Dear colleague,

Two equations tie the field stored in your micropillar to the fields that enter and leave it: the quantum Langevin equation and the input–output relation of Gardiner and Collett. I derive both here from a Hamiltonian, prove that they preserve the commutator of the cavity mode, and then work out what they predict for the light reflected by the pillar.

## Premises

I use the Heisenberg picture in the laboratory frame, so that $\dot O=-(i/\hbar)[O,H]$. Frequencies are angular, and a free annihilation operator oscillates as $e^{-i\omega t}$. Four premises define the range of validity.

1. **The system.** One cavity mode of frequency $\omega_c$ has the annihilation operator $a$, with $[a,a^\dagger]=1$ at an initial time $t_0$. The system Hamiltonian $H_S$ contains $\hbar\omega_c a^\dagger a$ and may contain further terms, such as a nonlinearity or the coupling to an emitter. It contains no continuum operators.

2. **The continuum.** The outside modes fill the band $|\omega-\omega_c|<\Lambda$, with $\Lambda<\omega_c$, and frequency integrals run over this band. Their operators obey $[b(\omega),b^\dagger(\omega')]=\delta(\omega-\omega')$ and $[b(\omega),b(\omega')]=0$. At equal times they commute with every system operator.

3. **Flat coupling and the rotating-wave approximation.** The interaction is $i\hbar g\int d\omega\,[b^\dagger(\omega)-b(\omega)](a+a^\dagger)$, with one real constant $g=\sqrt{\kappa/2\pi}$ across the band. This defines the rate $\kappa$. I drop the products $b^\dagger a^\dagger$ and $ba$, which oscillate at $\omega+\omega_c$ under free evolution, and keep those that oscillate at $\omega-\omega_c$.

4. **The Markov approximation.** The envelope $\tilde a(t)=e^{i\omega_c t}a(t)$ has continuous, piecewise smooth matrix elements and changes little during a time $1/\Lambda$. I express this by taking the limit $\Lambda\to\infty$ at fixed $\kappa$, which extends the frequency integrals over the whole real axis.

The first three premises give the Hamiltonian

$$H=H_S+\int d\omega\,\hbar\omega\,b^\dagger(\omega)b(\omega)+i\hbar g\int d\omega\,\big[b^\dagger(\omega)a-a^\dagger b(\omega)\big].\tag{1}$$

## Eliminating the continuum

The commutator of $b(\omega)$ with the second term of (1) is $\hbar\omega\,b(\omega)$, and with the third it is $i\hbar g\,a$. The commutator of $a$ with the third term is $-i\hbar g\int d\omega\,b(\omega)$. Multiplying by $-i/\hbar$ and using $g\sqrt{2\pi}=\sqrt\kappa$, we obtain

$$\dot b(\omega,t)=-i\omega\,b(\omega,t)+g\,a(t),\tag{2}$$

$$\dot a=-\frac{i}{\hbar}[a,H_S]-\sqrt\kappa\,B(t),\qquad B(t)\equiv\frac{1}{\sqrt{2\pi}}\int d\omega\,b(\omega,t).\tag{3}$$

The mode thus feels the continuum through the single combination $B$. Equation (2) is linear in $b$ whatever $H_S$ may be. Multiply it by $e^{i\omega t}$ and integrate from $t_0$ to $t>t_0$:

$$b(\omega,t)=e^{-i\omega(t-t_0)}b(\omega,t_0)+g\int_{t_0}^{t}dt'\,e^{-i\omega(t-t')}a(t').\tag{4}$$

The first term is the initial field, evolving freely, and the second is the field radiated by the cavity. I define the input field from the first term:

$$b_{\rm in}(t)\equiv\frac{1}{\sqrt{2\pi}}\int d\omega\,e^{-i\omega(t-t_0)}b(\omega,t_0).\tag{5}$$

It is built from operators at $t_0$, so its statistics are fixed by the state in which you prepare the incident light. Inserting (4) into the definition of $B$ and exchanging the two integrals gives

$$B(t)=b_{\rm in}(t)+\sqrt\kappa\int_{t_0}^{t}dt'\,K(t-t')\,a(t'),\tag{6}$$

with the memory kernel

$$K(\tau)=\frac{1}{2\pi}\int_{\omega_c-\Lambda}^{\omega_c+\Lambda}d\omega\,e^{-i\omega\tau}=e^{-i\omega_c\tau}\,\frac{\sin\Lambda\tau}{\pi\tau}.\tag{7}$$

The same kernel is the commutator of the input field. When (5) is commuted with its adjoint, $\delta(\omega-\omega')$ removes one frequency integral and leaves $K(t-t')$. In the Markov limit (7) is the Fourier representation of the delta function, so

$$[b_{\rm in}(t),b_{\rm in}^\dagger(t')]=\delta(t-t').\tag{8}$$

## The Langevin equation

In (6) the peak of the kernel sits at the end of the integration range, so I do the integral before taking the limit. With $\tau=t-t'$,

$$\int_{t_0}^{t}dt'\,K(t-t')\,a(t')=e^{-i\omega_c t}\int_0^{t-t_0}d\tau\,\frac{\sin\Lambda\tau}{\pi\tau}\,\tilde a(t-\tau).$$

For the envelopes of premise 4, Dirichlet's theorem says that the last integral tends, as $\Lambda\to\infty$, to $\tilde a(t)$ times

$$\int_0^\infty\frac{\sin u}{\pi u}\,du=\frac12 .$$

The function $\sin\Lambda\tau/\pi\tau$ is even and has unit area, and the past supplies half of that area. Equation (6) becomes

$$B(t)=b_{\rm in}(t)+\frac{\sqrt\kappa}{2}\,a(t).\tag{9}$$

Substitution into (3) gives the **quantum Langevin equation**,

$$\boxed{\;\dot a=-\frac{i}{\hbar}[a,H_S]-\frac{\kappa}{2}\,a-\sqrt\kappa\,b_{\rm in}(t)\;}\tag{10}$$

The damping term is the action of the radiated field back on the mode. It and the driving term come from the same coupling $g$, which is why one constant $\kappa$ fixes both.

## The input–output relation

Equation (2) can equally be integrated backwards from a late time $t_1>t$:

$$b(\omega,t)=e^{-i\omega(t-t_1)}b(\omega,t_1)-g\int_{t}^{t_1}dt'\,e^{-i\omega(t-t')}a(t').\tag{11}$$

The minus sign appears because $t$ is now the lower limit. I define the output field from the final operators, with the same phase convention as in (5):

$$b_{\rm out}(t)\equiv\frac{1}{\sqrt{2\pi}}\int d\omega\,e^{-i\omega(t-t_1)}b(\omega,t_1).\tag{12}$$

Integrating (11) over frequency produces the kernel (7) again. This time the integral covers the other half of its area, so

$$B(t)=b_{\rm out}(t)-\frac{\sqrt\kappa}{2}\,a(t).\tag{13}$$

Equations (9) and (13) describe the same operator. Equating them gives, for $t_0<t<t_1$, the **input–output relation**,

$$\boxed{\;b_{\rm out}(t)=b_{\rm in}(t)+\sqrt\kappa\,a(t)\;}\tag{14}$$

Evolution under (1) is unitary, so the operators $b(\omega,t_1)$ have the same commutators as the $b(\omega,t_0)$. The argument that led to (8) therefore gives $[b_{\rm out}(t),b_{\rm out}^\dagger(t')]=\delta(t-t')$ as well.

## What your detector sees

Let the continuum be a beam path with propagation speed $v$. Unfold it so that $x<0$ leads towards the cavity mirror and $x>0$ leads away from it, and define

$$\phi(x,t)=\frac{1}{\sqrt{2\pi}}\int d\omega\,e^{i\omega x/v}\,b(\omega,t).$$

By Parseval's theorem $\int dx\,\phi^\dagger\phi/v=\int d\omega\,b^\dagger b$, the number of photons outside. Hence $\phi^\dagger\phi/v$ is a number per unit length and $\phi^\dagger\phi$ is a photon flux. Inserting (4) gives, in the Markov limit,

$$\phi(x,t)=b_{\rm in}(t-x/v)+\sqrt\kappa\int_{t_0}^{t}dt'\,\delta(t-x/v-t')\,a(t').$$

For $x<0$ the peak of the delta function lies outside the range, and $\phi=b_{\rm in}(t-x/v)$. For $0<x<v(t-t_0)$ it lies inside, and (14) gives $\phi=b_{\rm out}(t-x/v)$. A detector in the outgoing beam thus receives the flux $b_{\rm out}^\dagger b_{\rm out}$, delayed by the time of flight.

These fluxes account for the photons that the mode exchanges with the continuum. From (10) and its adjoint,

$$\frac{d}{dt}a^\dagger a=-\frac{i}{\hbar}[a^\dagger a,H_S]-\kappa\,a^\dagger a-\sqrt\kappa\,\big(b_{\rm in}^\dagger a+a^\dagger b_{\rm in}\big).$$

Multiplying (14) by its adjoint from the left shows that the last two terms equal the incoming flux minus the outgoing flux:

$$\frac{d}{dt}a^\dagger a=-\frac{i}{\hbar}[a^\dagger a,H_S]+b_{\rm in}^\dagger b_{\rm in}-b_{\rm out}^\dagger b_{\rm out}.\tag{15}$$

## The commutator survives the damping

Put $C(t)=[a(t),a^\dagger(t)]$. Differentiate, use (10) and its adjoint, and combine the two terms containing $H_S$ by the Jacobi identity:

$$\dot C=-\frac{i}{\hbar}[C,H_S]-\kappa C-\sqrt\kappa\,\big([b_{\rm in},a^\dagger]+[a,b_{\rm in}^\dagger]\big).\tag{16}$$

By premise 2, $a(t)$ commutes with $B^\dagger(t)$. Equation (9) then gives $[a,b_{\rm in}^\dagger]=-\tfrac12\sqrt\kappa\,C$, and the adjoint of this is $[b_{\rm in},a^\dagger]=-\tfrac12\sqrt\kappa\,C$. The last term of (16) is therefore $+\kappa C$ and cancels the damping. What remains is $\dot C=-(i/\hbar)[C,H_S]$, whose solution with $C(t_0)=1$ is

$$[a(t),a^\dagger(t)]=1\qquad\text{for all }t\ge t_0 .$$

For the empty cavity, $H_S=\hbar\omega_c a^\dagger a$, you can check this directly from (8). With $z=i\omega_c+\kappa/2$, the solution of (10) is

$$a(t)=e^{-z(t-t_0)}a(t_0)-\sqrt\kappa\int_{t_0}^{t}dt'\,e^{-z(t-t')}\,b_{\rm in}(t').\tag{17}$$

The operator $a(t_0)$ commutes with the input field and its adjoint, since these consist of continuum operators at $t_0$. The cross terms vanish, (8) removes one time integral, and $z+z^*=\kappa$ leaves

$$C(t)=e^{-\kappa(t-t_0)}+\kappa\int_{t_0}^{t}dt'\,e^{-\kappa(t-t')}=1 .$$

The share of the initial operator decays, and the input field supplies what is lost. The operator $b_{\rm in}$ must therefore stay in (10) even when the incident light is the vacuum: without it, $C$ would decay to zero.

## A driven cavity with several ports

Give the empty cavity three independent continua, each obeying the premises, whose operators commute with one another. Port 1 is the top mirror, port 2 the bottom mirror, and port 3 collects the remaining loss. Each adds its own coupling term to (1) and has its own equation (2), so the steps above apply port by port:

$$\dot a=-\Big(i\omega_c+\frac\kappa2\Big)a-\sum_j\sqrt{\kappa_j}\,b_{{\rm in},j},\qquad b_{{\rm out},j}=b_{{\rm in},j}+\sqrt{\kappa_j}\,a.\tag{18}$$

From here on $\kappa=\kappa_1+\kappa_2+\kappa_3$ is the total rate, and $\eta_j=\kappa_j/\kappa$.

Prepare port 1 in a coherent state, an eigenstate of $b_{{\rm in},1}(t)$ with eigenvalue $\beta(t)$, and start the mode and the other ports in the vacuum. The solution of (18) has the form (17), linear in annihilation operators. The state is therefore also an eigenstate of $a(t)$, with an eigenvalue $\alpha(t)$ that obeys

$$\dot\alpha=-(i\omega_c+\kappa/2)\,\alpha-\sqrt{\kappa_1}\,\beta .$$

The mean photon number is $n=|\alpha|^2$, and the mean fluxes are the squared moduli of the corresponding eigenvalues. Without drive, $n$ decays as $e^{-\kappa t}$. I define the quality factor as $Q=\omega_c/\kappa$.

For a laser of flux $\Phi$ and frequency $\omega_L=\omega_c+\Delta$, we have $\beta=\sqrt\Phi\,e^{-i\omega_L t}$. In the steady state $\dot\alpha=-i\omega_L\alpha$, so

$$\alpha=-\frac{\sqrt{\kappa_1}\,\beta}{\kappa/2-i\Delta},\qquad n=\frac{\kappa_1\Phi}{\kappa^2/4+\Delta^2}.\tag{19}$$

The resonance is a Lorentzian of full width $\kappa$ at half maximum. By (18), the outgoing amplitudes divided by $\beta$ are

$$r=1-\frac{\kappa_1}{\kappa/2-i\Delta},\qquad s_j=-\frac{\sqrt{\kappa_1\kappa_j}}{\kappa/2-i\Delta}\quad(j=2,3).\tag{20}$$

In this phase convention $r\to1$ far from resonance. The reflectance is

$$|r|^2=1-\frac{\kappa_1(\kappa-\kappa_1)}{\kappa^2/4+\Delta^2},\tag{21}$$

so that $|r|^2+|s_2|^2+|s_3|^2=1$. On resonance these results reduce to

$$r=1-2\eta_1,\qquad |s_j|^2=4\eta_1\eta_j,\qquad n=\frac{4\eta_1\Phi}{\kappa}.\tag{22}$$

Equation (21) is unchanged when $\eta_1$ is replaced by $1-\eta_1$ at fixed $\kappa$. Your reflectance spectrum therefore leaves two candidates for $\eta_1$, and the response to a switched laser separates them. Switch a resonant drive on as a step at $t=0$. Then $\alpha=-(2\sqrt{\kappa_1}/\kappa)(1-e^{-\kappa t/2})\,\beta$, and the reflected amplitude divided by $\beta$ is

$$r(t)=1-2\eta_1\big(1-e^{-\kappa t/2}\big).$$

For $\eta_1<1/2$ it stays positive. For $\eta_1>1/2$ the field leaking from the cavity cancels the directly reflected field at the time

$$t_*=\frac2\kappa\ln\frac{2\eta_1}{2\eta_1-1}.\tag{23}$$

If you instead cut the drive off at $t=0$, after the steady state has been reached, the output of port 1 consists of the leakage alone. With $n$ from (22), its flux is

$$\Phi_{\rm out}(t)=\kappa_1 n\,e^{-\kappa t}=4\eta_1^2\,\Phi\,e^{-\kappa t}.\tag{24}$$

For $\eta_1>1/2$ this starts above the flux that was incident.

## The effect of a finite band

The steady state also lets us calculate what the Markov limit discards. Keep $\Lambda$ finite and equal for all ports. For an envelope proportional to $e^{-i\Delta t}$, with $|\Delta|<\Lambda$ and $t-t_0\to\infty$, the memory integral in (6) equals $M(\Delta)\,a(t)$, where

$$M(\Delta)=\int_0^\infty d\tau\,\frac{\sin\Lambda\tau}{\pi\tau}\,e^{i\Delta\tau}=\frac12+\frac{i}{2\pi}\ln\frac{\Lambda+\Delta}{\Lambda-\Delta}.$$

The real part follows from two Dirichlet integrals, at the frequencies $\Lambda\pm\Delta$. The imaginary part is Frullani's integral of $[\cos(\Lambda-\Delta)\tau-\cos(\Lambda+\Delta)\tau]/2\pi\tau$.

The denominator $\kappa/2-i\Delta$ in (19) becomes $\kappa M-i\Delta$. For $|\Delta|\ll\Lambda$ the logarithm is $2\Delta/\Lambda$ to leading order, so $\Delta$ is replaced by $\Delta\,(1-\kappa/\pi\Lambda)$. To first order in $\kappa/\Lambda$, the resonance is wider than $\kappa$ by the fraction $\kappa/(\pi\Lambda)$.

## Numbers for your pillar

Take one polarization mode of a GaAs/AlAs micropillar with $Q$ = 10000 at the vacuum wavelength $\lambda_0$ = 925 nm, and treat it as an empty cavity. With $\omega_c=2\pi c/\lambda_0$ the photon energy is 1.34 eV. The linewidth is $\kappa/2\pi$ = 32.4 GHz, or $\hbar\kappa$ = 0.134 meV, and the photon lifetime is $1/\kappa$ = 4.91 ps. For an assumed band of half-width $\hbar\Lambda$ = 20 meV, the ratio $\Lambda/\kappa$ is 149, and the finite band would widen the line by 0.21 percent. The remaining numbers are those of the Markov limit.

I assume the model fractions $\eta_1$ = 0.7 and $\eta_2$ = 0.2, which leave $\eta_3$ = 0.1; what follows from them belongs to this model pillar. Let a resonant laser of power $P$ = 10 nW be matched entirely to port 1. Its flux is $\Phi=P/\hbar\omega_c$ = 4.66 × 10¹⁰ photons per second. By (22), the fraction 0.16 is reflected, 0.56 leaves through the bottom mirror, and 0.28 goes into port 3.

The table compares this pillar with its counterpart, which has the same $Q$ and the same reflectance spectrum but the top-mirror fraction $1-\eta_1$.

| Quantity | Model pillar | Counterpart |
|---|---|---|
| Top-mirror fraction | 0.7 | 0.3 |
| Reflectance on resonance | 0.16 | 0.16 |
| Reflected amplitude $r$, from (22) | −0.40 | 0.40 |
| Stored photons $n$, from (22) | 0.640 | 0.274 |
| $\Phi_{\rm out}/\Phi$ just after switch-off, from (24) | 1.96 | 0.36 |

When you switch the laser on, the reflection from the counterpart falls steadily to its final value. By (23), the reflection from the model pillar goes dark after 12.3 ps and then recovers. When you switch the laser off, the model pillar sends back an initial power of 19.6 nW, more than the 10 nW that was incident, and this light decays with the photon lifetime of 4.91 ps.

The model pillar and its counterpart reach the same steady reflectance by different routes, as the plot of $|r(t)|^2$ after a resonant laser is switched on shows for the top-mirror fractions 0.7 and 0.3 at $Q$ = 10000. Both curves start at one, because the cavity is still empty, and both tend to 0.16. Only that of the model pillar touches zero on the way, at $t_*$ = 12.3 ps, so a time-resolved measurement of the reflected power tells you which pillar you have.

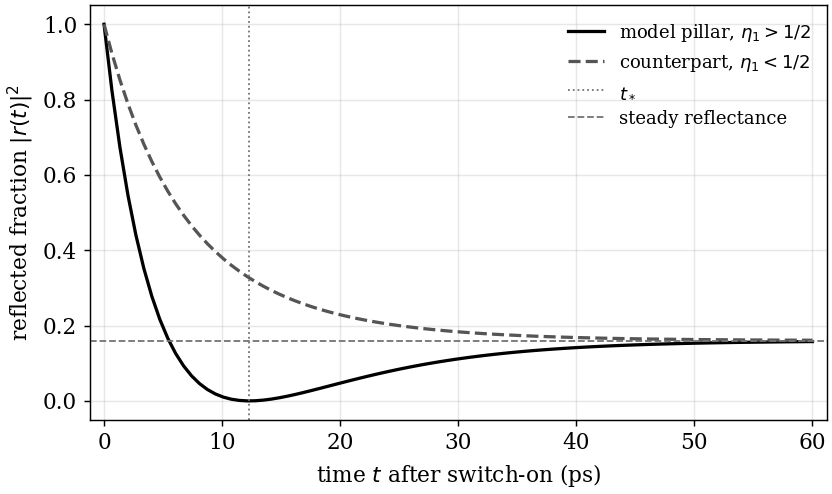

